\section*{Mean temperature of a die under an arbitrary power map}

A power die has a heated face, where its cells dissipate, and a base, where the heat leaves. Moving power from one cell to another changes the temperature map. The area-mean temperature of the heated face stays the same under the premises below, and it follows from two heat balances.

\subsection*{Premises and conventions}

The die is a plate of thickness $t$ whose cross-section $\Omega$ has area $A$ and any shape. The coordinate $z$ runs from the heated face, $z=0$, to the base, $z=t$; $x$ and $y$ lie in the plane of the die. The coolant has the uniform temperature $T_{\mathrm c}$, and $\theta=T-T_{\mathrm c}$ is the temperature rise.

\begin{enumerate}
\item The state is steady and no heat is released inside the die. The conductivity $k$ is a positive constant, so that
\begin{equation}
\nabla\cdot(k\nabla\theta)=0 .
\label{eq:laplace}
\end{equation}
\item The cells send the heat flux $q(x,y)$ into the heated face. It is bounded and piecewise continuous, and otherwise arbitrary:
\begin{equation}
-k\left.\frac{\partial\theta}{\partial z}\right|_{z=0}=q(x,y),\qquad
\int_\Omega q\,dA=P .
\label{eq:top}
\end{equation}
Here $P$ is the total power entering the die.
\item The sides are adiabatic: the derivative of $\theta$ along the side normal is zero.
\item The base has a uniform heat transfer coefficient $h>0$:
\begin{equation}
-k\left.\frac{\partial\theta}{\partial z}\right|_{z=t}=h\,\theta(x,y,t).
\label{eq:base}
\end{equation}
\item The rise $\theta$ is continuous up to the surfaces, its gradient is square-integrable, and the divergence theorem holds for the die and for each slab cut from it parallel to the faces.
\end{enumerate}

The area mean at depth $z$ is written
\begin{equation}
\Theta(z)=\frac1A\int_\Omega\theta(x,y,z)\,dA .
\label{eq:mean}
\end{equation}

\subsection*{Step 1: the same power crosses every plane}

Integrate \eqref{eq:laplace} over the slab between the heated face and a plane at depth $z$. The divergence theorem turns the volume integral into the heat flow through the surface of the slab. The sides contribute nothing, by premise 3. The heated face admits $P$, by \eqref{eq:top}. The remaining surface is the plane at depth $z$, so
\begin{equation}
-k\int_\Omega\frac{\partial\theta}{\partial z}(x,y,z)\,dA=P
\qquad (0<z\le t).
\label{eq:flow}
\end{equation}
Heat may flow sideways inside the slab, but it does not alter this total.

\subsection*{Step 2: the mean rise of the base}

At $z=t$, insert \eqref{eq:base} into \eqref{eq:flow}. Since $h$ is uniform, it can be taken outside the integral:
\begin{equation}
P=\int_\Omega h\,\theta(x,y,t)\,dA=hA\,\Theta(t),
\qquad\text{hence}\qquad
\Theta(t)=\frac{P}{hA}.
\label{eq:basemean}
\end{equation}

\subsection*{Step 3: the mean drop through the die}

Along a line of fixed $x$ and $y$,
\begin{equation}
\theta(x,y,0)-\theta(x,y,t)=-\int_0^t\frac{\partial\theta}{\partial z}\,dz .
\end{equation}
Average this over $\Omega$. The gradient is integrable, so the order of the integrations may be exchanged by Fubini's theorem. Equation \eqref{eq:flow} then supplies the inner integral:
\begin{equation}
\Theta(0)-\Theta(t)
=\frac1A\int_0^t\left(-\int_\Omega\frac{\partial\theta}{\partial z}\,dA\right)dz
=\frac1A\int_0^t\frac Pk\,dz
=\frac{Pt}{kA}.
\label{eq:drop}
\end{equation}

\subsection*{The theorem}

Adding \eqref{eq:basemean} and \eqref{eq:drop} gives
\begin{equation}
\boxed{\;\Theta(0)=\frac PA\left(\frac1h+\frac tk\right)\;}
\label{eq:theorem}
\end{equation}
The flux map $q(x,y)$ enters through its integral $P$ alone. Neither the shape of the cross-section nor the positions of the cells appear.

\subsection*{What the premises contribute}

\textbf{Uniform base coefficient.} Suppose that $h$ varies over the base and has the area mean $\bar h$. The heat balance at the base then reads
\begin{equation}
\frac PA=\bar h\,\Theta(t)+\frac1A\int_\Omega(h-\bar h)\,\theta(x,y,t)\,dA .
\end{equation}
The last term contains the temperature map itself, so $P$ no longer fixes $\Theta(t)$ by this balance.

\textbf{Constant conductivity.} This premise can be relaxed. Let the vertical flux density be $-k_z(z)\,\partial\theta/\partial z$, with a positive conductivity $k_z$ that depends on depth, and let the in-plane conductivity be any positive function of position. Steps 1 and 2 are unchanged, because no in-plane flux crosses the sides. In step 3, $P/k$ becomes $P/k_z(z)$. A bonded interface with a uniform resistance $r$ for unit area adds a temperature jump equal to $r$ times the local vertical flux density; the mean of this jump is $rP/A$. Together,
\begin{equation}
\Theta(0)=\frac PA\left(\frac1h+r+\int_0^t\frac{dz}{k_z(z)}\right).
\end{equation}
The in-plane conductivity has dropped out of the mean. The following sections return to constant $k$ and $r=0$.

\subsection*{Consequence: the smallest possible peak}

The largest value of a continuous function is at least its mean. For every power map of total $P$, therefore,
\begin{equation}
\max_{\Omega}\theta(x,y,0)\;\ge\;\frac PA\left(\frac1h+\frac tk\right).
\label{eq:peak}
\end{equation}

To find when equality holds, take two solutions with fluxes $q_1$ and $q_2$, and let $\delta$ be their difference. Multiply $\nabla\cdot(k\nabla\delta)=0$ by $\delta$, integrate over the die and apply the divergence theorem. With the conditions at the faces and sides this gives
\begin{equation}
\int_{z=0}\delta\,(q_1-q_2)\,dA
=k\int|\nabla\delta|^2\,dV+h\int_{z=t}\delta^2\,dA .
\label{eq:energy}
\end{equation}
If the fluxes are equal, the left side is zero. Both terms on the right are non-negative, so $\delta=0$ throughout: the solution is unique.

Equality in \eqref{eq:peak} requires the rise of the heated face to be uniform and equal to $\Theta(0)$. The field for a uniform flux $P/A$,
\begin{equation}
\theta_0(z)=\frac PA\left(\frac1h+\frac{t-z}k\right),
\end{equation}
has the same face rise. The difference of the two fields is zero at $z=0$, the left side of \eqref{eq:energy} vanishes again, and the fields coincide. Equality thus holds for uniform flux and for no other map, apart from changes of $q$ on a set of zero area.

\subsection*{Cell temperatures for a strip layout}

The theorem gives the mean but not the hottest cell. For a rectangular die of length $L$ along $x$, divided into $N$ strip cells of equal width, the cell temperatures can be written as a series. Cell $j$ occupies $(j-1)L/N<x<jL/N$ and spreads its power $P_j$ evenly over its area $A/N$. The flux does not depend on $y$, and by uniqueness neither does $\theta$.

Expand the flux in cosines, whose slope is zero at both sides:
\begin{equation}
q(x)=\frac PA+\sum_{m=1}^{\infty}q_m\cos\kappa_m x,\qquad \kappa_m=\frac{m\pi}L .
\end{equation}
The coefficient is $q_m=(2/L)\int_0^L q\cos\kappa_m x\,dx$. The flux in cell $j$ is $NP_j/A$, so integration over the cells gives
\begin{equation}
q_m=\frac{2N}{m\pi A}\sum_{j=1}^N P_j\,c_{jm},\qquad
c_{jm}=\sin\frac{m\pi j}N-\sin\frac{m\pi(j-1)}N .
\label{eq:coef}
\end{equation}

A term $q_m\cos(\kappa_m x)\,f_m(z)$ solves \eqref{eq:laplace} if $f_m''=\kappa_m^2f_m$. The conditions at the faces are $-kf_m'(0)=1$ and $-kf_m'(t)=hf_m(t)$. They are met by
\begin{equation}
f_m(z)=\frac{\cosh\kappa_m(t-z)+\dfrac{h}{k\kappa_m}\sinh\kappa_m(t-z)}
{k\kappa_m\sinh\kappa_mt+h\cosh\kappa_mt}.
\end{equation}
With $u_m=\kappa_mt$ and $B=ht/k$, the response at the heated face is
\begin{equation}
Z_m=f_m(0)=\frac tk\,\frac{u_m+B\tanh u_m}{u_m\,(B+u_m\tanh u_m)} .
\label{eq:Z}
\end{equation}
As $u_m\to0$ this tends to $1/h+t/k$, the factor in \eqref{eq:theorem}.

Both $q_m$ and $Z_m$ are bounded by a constant divided by $m$. The series for the face rise therefore converges uniformly and may be integrated term by term. The integral of $\cos\kappa_mx$ over cell $i$ is $Lc_{im}/(m\pi)$, and division by the cell width $L/N$ gives the mean rise of the cell:
\begin{equation}
\theta_i=\frac PA\left(\frac1h+\frac tk\right)
+\frac{2N^2}{\pi^2A}\sum_{m=1}^{\infty}\frac{Z_m\,c_{im}}{m^2}\sum_{j=1}^NP_j\,c_{jm}.
\label{eq:cells}
\end{equation}

Now average over the cells. The sum of $c_{im}$ over $i$ telescopes to $\sin m\pi-\sin0=0$, so every term of the series cancels and
\begin{equation}
\frac1N\sum_{i=1}^N\theta_i=\frac PA\left(\frac1h+\frac tk\right),
\end{equation}
in agreement with the theorem. The same statement checks a thermal resistance matrix. If $\theta_i=\sum_jR_{ij}P_j$, powering cell $j$ alone shows that
\begin{equation}
\sum_{i=1}^NR_{ij}=\frac NA\left(\frac1h+\frac tk\right)\qquad\text{for every }j .
\end{equation}
All columns of the matrix have the same sum, whether the powered cell lies at an edge or in the middle.

\subsection*{Numerical illustration: a SiC power die with unequally loaded cells}

Consider a model SiC power die of 5 mm by 5 mm and thickness 0.35 mm, with four strip cells. Its conductivity is an assumed constant, $k=$ 300 W/(m\,K), and its base coefficient is assumed to be $h=$ 50000 W/(m$^2$\,K). The results below belong to this model.

The total power is 100 W. The two parts of the mean rise are
\begin{itemize}
\item from the base to the coolant, $P/(hA)$: 80 K;
\item through the die, $Pt/(kA)$: 4.67 K.
\end{itemize}
Equation \eqref{eq:theorem} adds them to a mean rise of 84.7 K.

Two power maps with this total are compared. Map I puts the most heavily loaded cell at an edge; map II places it inside the row. The cell rises follow from \eqref{eq:cells} with $N=4$ and the first 40 terms of the series.

\begin{center}
\begin{tabular}{lcccc}
\hline
Cell & Power I (W) & Rise I (K) & Power II (W) & Rise II (K)\\
\hline
1 & 50 & 121.9 & 10 & 78.6\\
2 & 25 & 94.2 & 50 & 98.7\\
3 & 15 & 68.3 & 25 & 87.7\\
4 & 10 & 54.3 & 15 & 73.6\\
\hline
Mean & 25 & 84.7 & 25 & 84.7\\
\hline
\end{tabular}
\end{center}

Doubling the number of terms changes the rise of cell 1 in map I by 0.002 K.

Going from map I to map II lowers the rise of the hottest cell by 23.2 K, while the mean over the heated face remains 84.7 K. The hottest cell lies above that mean by 37.2 K in map I and by 14.0 K in map II. For this die, rearranging the load changes the hot spot; changing the area-mean rise requires a change in $P$, $A$, $h$, $t$ or $k$.

How does the same total power heat the face when its cells are loaded in a different order? The figure shows the face rise along $x$ for both maps, from the first 40 terms of the cosine series, with $P=$ 100 W, $t=$ 0.35 mm, $k=$ 300 W/(m\,K) and $h=$ 50000 W/(m$^2$\,K) held fixed. Map I is hottest at the heavily loaded edge and map II has a lower peak inside the row, yet both profiles have the same mean, marked by the horizontal line.

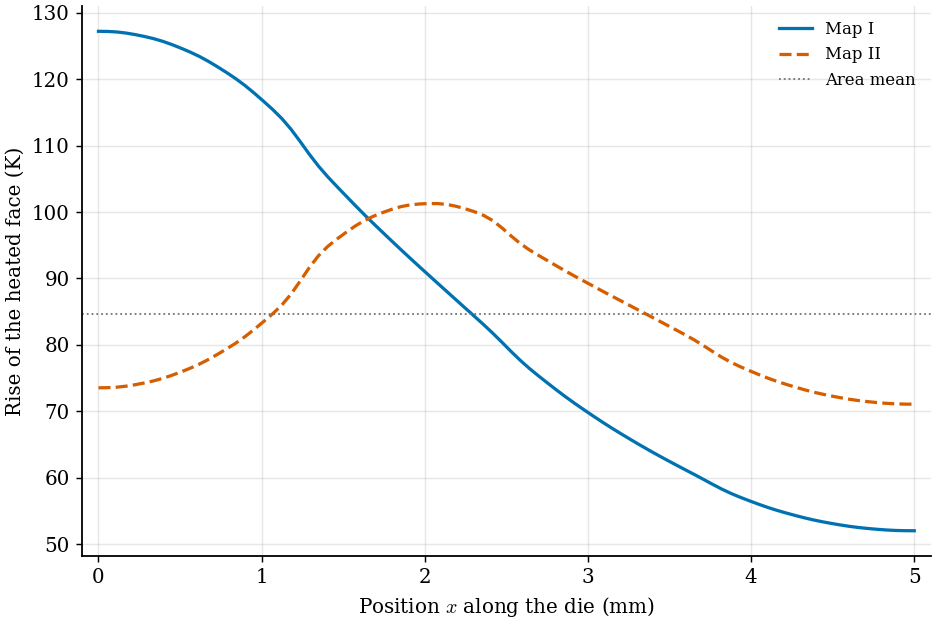

